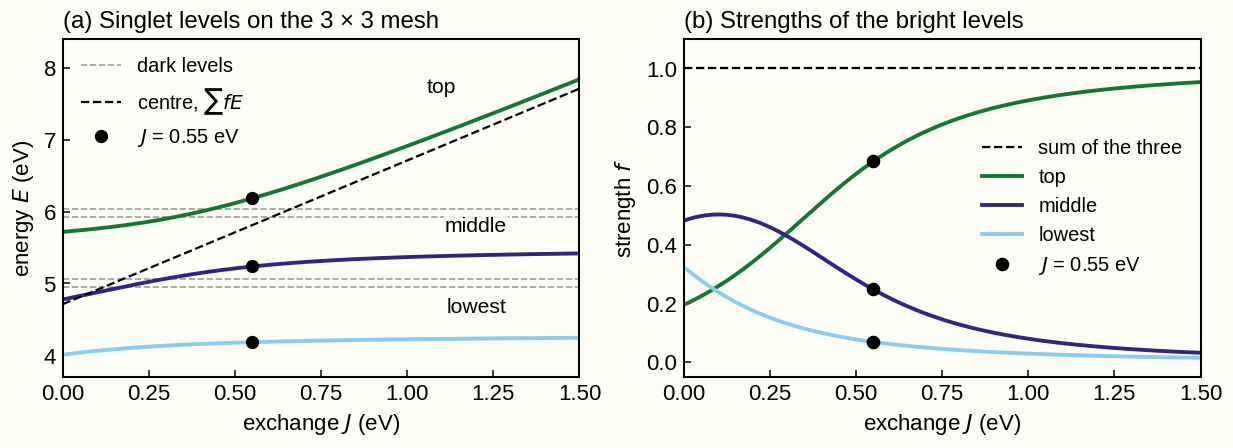

**(a), left edge.** A two-band model crystal is sampled at nine k points, giving nine electron–hole pairs. Attraction mixes them in a 9 × 9 matrix, whose eigenvalues are the exciton levels $E$. Exchange $J$ adds $2J/9$ to every matrix element.

**(a), grey lines.** In these states the nine pair amplitudes sum to zero. A constant added everywhere therefore cancels, and so does the light absorption: flat means dark.

**(a), green curve, right third.** For the other levels, the slope is $dE/dJ = 2f$, where $f$ is the share of the absorption strength. From $J = 1.0$ to 1.5 eV the curve climbs from about 6.9 to 7.8 eV, so $f \approx 0.9/(2 \times 0.5) = 0.9$. Check this in (b), halfway along that interval.

**(b), where green meets dark blue.** Equal strengths mean equal slopes. Carry this $J$ over to (a): there the gap between the top and middle levels is at its narrowest. Turning $J$ up further drives them apart and hands the top level most of the light.

**(a), lowest black dot.** The mesh is a setting too. Three points per axis repeat the pair every three cells; a converged mesh puts this level 0.18 eV higher.

A run of the calculation behind this needed 0.35 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
